# Areal absorbance balance during ligand loss and shrinkage

An organoantimony carboxylate film that loses phenyl groups changes in composition and in thickness at once. The two changes act differently on its absorption of extreme-ultraviolet (EUV) light. The derivation below separates them by counting atoms per unit area instead of atoms per unit volume.

## Premises and conventions

1. **Beam.** A monochromatic beam travels along the film normal. Its intensity inside the film falls by absorption alone; reflection, interference and scattering are left out. The absorption is linear in the intensity.
2. **Additive atoms.** An atom of element $i$ has an absorption cross section $\sigma_i$ at the photon energy of the beam. This value depends neither on the bonding of the atom nor on the density of the film.
3. **Geometry.** The film is laterally uniform and keeps its area. It shrinks along its normal only, and its layers keep their order.
4. **Loss.** The atoms that leave the film leave as phenyl groups, $\mathrm{C_6H_5}$. All other atoms stay, including antimony and the carboxylate groups, and no atoms enter.
5. **State.** Each optical quantity belongs to one fixed state of the film, either before or after the loss.

Depth $z$ is measured from the illuminated surface, and the initial thickness is $d$. The number density of element $i$ is $n_i(z)$, and its areal density is

$$N_i=\int_0^d n_i(z)\,dz .$$

A tilde marks quantities after loss and shrinkage. The optical depth $\tau$ is defined with the natural logarithm, $\tau=-\ln T$, where $T$ is the transmitted fraction of the intensity that enters the film. The decadic absorbance is $A=-\log_{10}T=\tau/\ln 10$.

## Optical depth as a sum over areal densities

Consider a slab of area $S$ between $z$ and $z+dz$. It contains $n_i(z)S\,dz$ atoms of element $i$. By the definition of the cross section, each of them removes the power $\sigma_i I(z)$ from the beam. The power balance of the slab is therefore

$$S\,dI=-I(z)\sum_i\sigma_i n_i(z)\,S\,dz .$$

Division by $S\,dz$ gives

$$\frac{dI}{dz}=-\mu(z)I(z),\qquad \mu(z)=\sum_i\sigma_i n_i(z).$$

Here $\mu$ is the linear absorption coefficient. Division by $I$ turns the left side into $d(\ln I)/dz$, and integration from the surface to depth $z$ gives

$$I(z)=I(0)\,e^{-t(z)},\qquad t(z)=\int_0^z\mu(z')\,dz' .$$

The function $t(z)$ is the optical depth accumulated above the plane $z$. At the bottom of the film it equals $\tau$. Since the sum over elements is finite, it can be taken outside the integral:

$$\tau=t(d)=\sum_i\sigma_i\int_0^d n_i(z)\,dz=\sum_i N_i\sigma_i .$$

The thickness has dropped out of this expression. It enters $\tau$ only through the areal densities. The depth distribution of the atoms has dropped out as well.

## Densification without loss

Let the film first shrink while every atom stays. The material plane that was at depth $z$ moves to depth $g(z)$, measured from the new surface. The function $g$ is differentiable and satisfies

$$g(0)=0,\qquad g(d)=\tilde d,\qquad g'(z)>0 .$$

The last condition states that the layers keep their order. The shrinkage may differ from layer to layer, because $g'(z)$ may vary with $z$.

A layer of initial thickness $dz$ has the new thickness $g'(z)\,dz$. It has the same area and contains the same atoms, so

$$\tilde n_i\bigl(g(z)\bigr)\,g'(z)=n_i(z).$$

The substitution $Z=g(z)$ in the new optical depth then gives

$$\tilde\tau=\int_0^{\tilde d}\sum_i\sigma_i\tilde n_i(Z)\,dZ
=\int_0^{d}\sum_i\sigma_i\tilde n_i\bigl(g(z)\bigr)g'(z)\,dz
=\int_0^d\sum_i\sigma_i n_i(z)\,dz=\tau .$$

Densification alone leaves the optical depth unchanged. The same substitution with upper limit $g(z)$ instead of $\tilde d$ shows that $\tilde t(g(z))=t(z)$. Each atom thus receives the same intensity as before the densification, for the same intensity entering the film.

## Loss of phenyl groups with shrinkage

Let $n_{\mathrm P}(z)$ be the initial number density of phenyl groups and $x(z)$ the fraction of them lost from the layer at initial depth $z$, with $0\le x\le 1$. One phenyl group carries $\nu_i$ atoms of element $i$:

$$\nu_{\mathrm C}=6,\qquad \nu_{\mathrm H}=5,\qquad \nu_i=0\ \text{for all other elements}.$$

The layer loses $\nu_i x(z)n_{\mathrm P}(z)\,dz$ atoms of element $i$ per area. Its remaining atoms occupy the thickness $g'(z)\,dz$, where $g$ now describes the whole shrinkage, whatever its cause. The atom balance of the layer is

$$\tilde n_i\bigl(g(z)\bigr)\,g'(z)=n_i(z)-\nu_i x(z)n_{\mathrm P}(z).$$

Integration over the initial depth gives the balance of the whole film:

$$\tilde N_i=N_i-\nu_iN_{\mathrm{lost}},\qquad N_{\mathrm{lost}}=\int_0^d x(z)n_{\mathrm P}(z)\,dz .$$

The quantity $N_{\mathrm{lost}}$ is the number of phenyl groups lost per area. Multiplication by $\sigma_i$ and summation over the elements yield

$$\boxed{\;\tilde\tau-\tau=-N_{\mathrm{lost}}\,\sigma_{\mathrm P},\qquad \sigma_{\mathrm P}=6\sigma_{\mathrm C}+5\sigma_{\mathrm H}\;}$$

The absorbance changes by $\tilde A-A=-N_{\mathrm{lost}}\sigma_{\mathrm P}/\ln 10$. Neither $g$ nor the shape of $x(z)$ appears in the result. Two films with equal $N_{\mathrm{lost}}$ have the same change of $\tau$, even if one loses its phenyl groups near the surface and the other throughout its depth.

The balance takes a compact form for a film made of formula units with one antimony atom and three phenyl groups each. Let $\sigma_{\mathrm f}$ be the summed cross section of one intact unit and $m$ the mean number of phenyl groups lost per antimony atom. Then $N_{\mathrm{lost}}=mN_{\mathrm{Sb}}$, and

$$\tilde\tau=N_{\mathrm{Sb}}\,(\sigma_{\mathrm f}-m\sigma_{\mathrm P}),\qquad 0\le m\le 3 .$$

## Why the linear coefficient can rise

The mean linear coefficient is $\bar\mu=\tau/d$. Define the relative loss of optical depth and the relative shrinkage by

$$\ell=\frac{N_{\mathrm{lost}}\sigma_{\mathrm P}}{\tau},\qquad s=1-\frac{\tilde d}{d}.$$

With $\tilde\tau=(1-\ell)\tau$ and $\tilde d=(1-s)d$, the ratio of the coefficients is

$$\frac{\tilde{\bar\mu}}{\bar\mu}=\frac{1-\ell}{1-s}.$$

The mean coefficient rises when $s>\ell$, although the optical depth falls for any $N_{\mathrm{lost}}>0$. A rise of $\bar\mu$ is therefore no evidence that the film absorbs a larger part of the beam.

The condition has a simple meaning if the shrinkage comes from the departed groups alone. Let each lost phenyl group remove a fixed volume $v_{\mathrm P}$. Then $\tilde d=d-N_{\mathrm{lost}}v_{\mathrm P}$, and the quotient rule gives

$$\frac{d\tilde{\bar\mu}}{dN_{\mathrm{lost}}}
=\frac{d}{dN_{\mathrm{lost}}}\,\frac{\tau-N_{\mathrm{lost}}\sigma_{\mathrm P}}{d-N_{\mathrm{lost}}v_{\mathrm P}}
=\frac{v_{\mathrm P}\tau-\sigma_{\mathrm P}d}{(d-N_{\mathrm{lost}}v_{\mathrm P})^2}.$$

The numerator is positive when $\sigma_{\mathrm P}/v_{\mathrm P}<\tau/d$. The coefficient thus rises when the departing group absorbs less per volume than the initial film does on average.

## Transmission, total absorption and absorption by antimony

The transmitted fractions before and after the loss are $T=e^{-\tau}$ and $\tilde T=e^{-\tilde\tau}$. Their ratio is

$$\frac{\tilde T}{T}=e^{N_{\mathrm{lost}}\sigma_{\mathrm P}},
\qquad\text{so that}\qquad
N_{\mathrm{lost}}=\frac{1}{\sigma_{\mathrm P}}\ln\frac{\tilde T}{T}.$$

Under the stated premises, two transmissions and the phenyl cross section determine the areal loss. No thickness is required.

The absorbed fraction $a=1-e^{-\tau}$ increases with $\tau$, so it falls when phenyl groups leave. The absorption by antimony behaves differently. Integration of the layer balance down to the material plane with initial depth $z$ gives

$$\tilde t\bigl(g(z)\bigr)=t(z)-\sigma_{\mathrm P}\int_0^z x(z')n_{\mathrm P}(z')\,dz' .$$

The integral is not negative. The intensity at any antimony atom therefore stays equal or rises, for the same intensity entering the film. Since $\sigma_{\mathrm{Sb}}$ is fixed, the power absorbed by that atom also stays equal or rises.

For a composition that is uniform in depth, this gain has a closed form. The ratio $n_{\mathrm{Sb}}/\mu$ is then constant through the film and equals $N_{\mathrm{Sb}}/\tau$. With $dt=\mu\,dz$, the fraction of the entering photons that antimony absorbs is

$$a_{\mathrm{Sb}}=\int_0^d\sigma_{\mathrm{Sb}}n_{\mathrm{Sb}}e^{-t(z)}\,dz
=\frac{N_{\mathrm{Sb}}\sigma_{\mathrm{Sb}}}{\tau}\int_0^\tau e^{-t}\,dt
=N_{\mathrm{Sb}}\sigma_{\mathrm{Sb}}\,\frac{1-e^{-\tau}}{\tau}.$$

The last factor equals $\int_0^1e^{-\tau u}\,du$. Its integrand decreases with $\tau$ for every $u>0$, so the factor itself decreases with $\tau$. A uniform loss of phenyl groups lowers $\tau$ at fixed $N_{\mathrm{Sb}}$ and hence raises $a_{\mathrm{Sb}}$. The film as a whole absorbs less, while its antimony absorbs more.

## Changes of the loss and geometry premises

If other atoms leave or enter, the sum over areal densities still applies and gives

$$\tilde\tau-\tau=\sum_i\sigma_i(\tilde N_i-N_i).$$

Suppose that each departing phenyl group takes one further hydrogen atom from the film and leaves as benzene. The cross section removed per event is then $\sigma_{\mathrm P}+\sigma_{\mathrm H}$. Suppose instead that one hydroxyl group from outside enters for each lost phenyl group and stays. The change becomes

$$\tilde\tau-\tau=-N_{\mathrm{lost}}\,(\sigma_{\mathrm P}-\sigma_{\mathrm O}-\sigma_{\mathrm H}).$$

Its sign now depends on the cross sections. Retention of antimony alone is thus not enough to fix the change of $\tau$; the balance of every absorbing element is needed.

The fixed area matters as well. Let a uniform film contract laterally from area $S$ to area $\tilde S$ and remain uniform, with the beam passing through the contracted film. The remaining atoms are then spread over $\tilde S$. With $N_{\mathrm{lost}}$ still counted per initial area, the optical depth becomes

$$\tilde\tau=\frac{S}{\tilde S}\,\bigl(\tau-N_{\mathrm{lost}}\sigma_{\mathrm P}\bigr).$$

If all lengths contract by the factor $\lambda<1$ without loss of atoms, then $\tilde S=\lambda^2S$ and $\tilde\tau=\tau/\lambda^2$. Densification leaves $\tau$ unchanged when it proceeds along the normal, but it raises $\tau$ when the area contracts.

For a straight ray at an angle $\theta$ to the normal inside the film, the path through a layer is $dz/\cos\theta$ instead of $dz$. If $\theta$ is the same before and after the loss, both optical depths and their difference are divided by $\cos\theta$.

## Numerical illustration: a triphenylantimony diacetate film

The model film consists of triphenylantimony diacetate, $(\mathrm{C_6H_5})_3\mathrm{Sb}(\mathrm{O_2CCH_3})_2$. Three phenyl groups and two acetate groups give the formula $\mathrm{SbC_{22}H_{21}O_4}$. The initial composition and the loss are uniform in depth.

The film is initially 40 nm thick. It loses on average 1.2 phenyl groups per antimony atom and shrinks along its normal to 32 nm. The assumed initial density is 1.8 formula units per nm$^3$. The assumed atomic cross sections at the photon energy of the EUV beam are 0.2 Å$^2$ for antimony, 0.006 Å$^2$ for carbon, 0.02 Å$^2$ for oxygen and 0.0005 Å$^2$ for hydrogen. The results below are those of this model.

**Areal densities.** The antimony density is $N_{\mathrm{Sb}}=n_{\mathrm f}d$, where $n_{\mathrm f}$ is the density of formula units. This gives 72 nm$^{-2}$. The areal loss of phenyl groups is $N_{\mathrm{lost}}=mN_{\mathrm{Sb}}$, or 86.4 nm$^{-2}$.

**Cross sections.** One intact formula unit has

$$\sigma_{\mathrm f}=\sigma_{\mathrm{Sb}}+22\sigma_{\mathrm C}+21\sigma_{\mathrm H}+4\sigma_{\mathrm O},$$

which is 0.4225 Å$^2$. One phenyl group has $\sigma_{\mathrm P}=6\sigma_{\mathrm C}+5\sigma_{\mathrm H}$, which is 0.0385 Å$^2$.

**Balance.** The initial optical depth $N_{\mathrm{Sb}}\sigma_{\mathrm f}$ is 0.3042. The loss removes $N_{\mathrm{lost}}\sigma_{\mathrm P}$, or 0.0333, and leaves 0.2709. The shrinkage makes no contribution to this difference.

| Quantity | Before | After |
|---|---|---|
| Thickness (nm) | 40 | 32 |
| Optical depth $\tau$ | 0.304 | 0.271 |
| Decadic absorbance $A$ | 0.132 | 0.118 |
| Mean coefficient $\bar\mu$ (nm$^{-1}$) | 0.00760 | 0.00847 |
| Transmitted fraction $T$ | 0.738 | 0.763 |
| Absorbed fraction $a$ | 0.262 | 0.237 |
| Fraction absorbed by antimony $a_{\mathrm{Sb}}$ | 0.124 | 0.126 |

The optical depth falls by 10.9 %, while the thickness falls by 20 %. Since $s>\ell$, the mean coefficient rises, by the factor 1.11. The absorbed fraction falls, and the fraction absorbed by antimony rises.

The plot below shows the mean coefficient and the optical depth after the loss, each relative to its initial value, as the shrinkage $s$ varies at a fixed loss of 1.2 phenyl groups per antimony atom. The optical depth stays at 0.891 of its initial value for every shrinkage, whereas the mean coefficient climbs and exceeds its initial value once $s$ passes $\ell$, at 10.9 %.

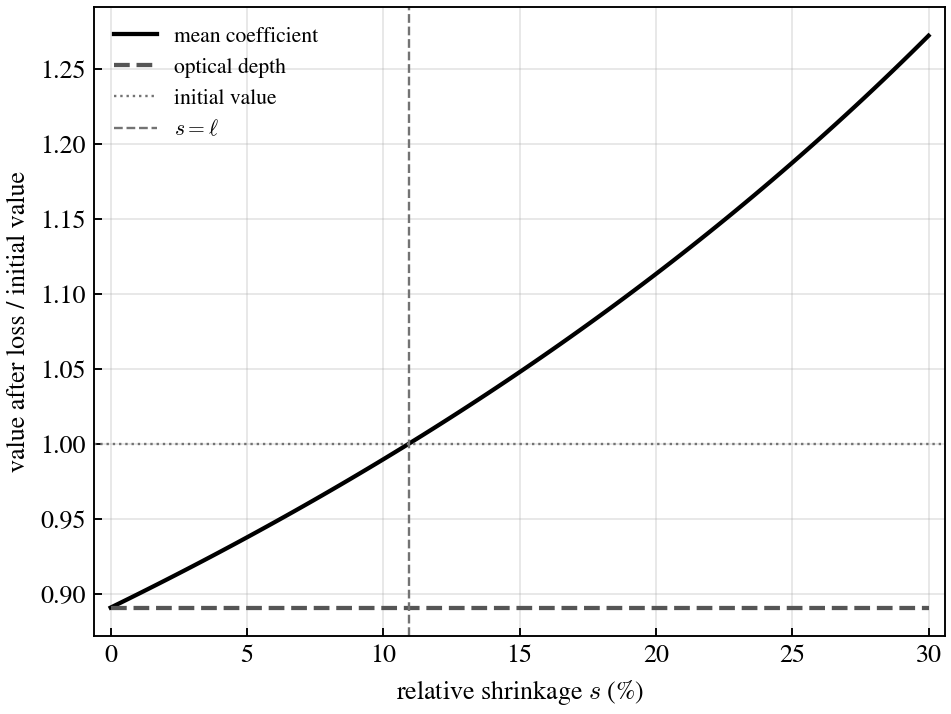

A direct count of the shrunken film confirms the balance. Its density of antimony atoms is $n_{\mathrm f}d/\tilde d$, or 2.25 nm$^{-3}$. Each antimony atom is accompanied on average by $22-6m$ carbon, $21-5m$ hydrogen and 4 oxygen atoms. The sum of their cross sections, multiplied by this density and by the new thickness, gives an optical depth of 0.2709, in agreement with the value from the areal balance.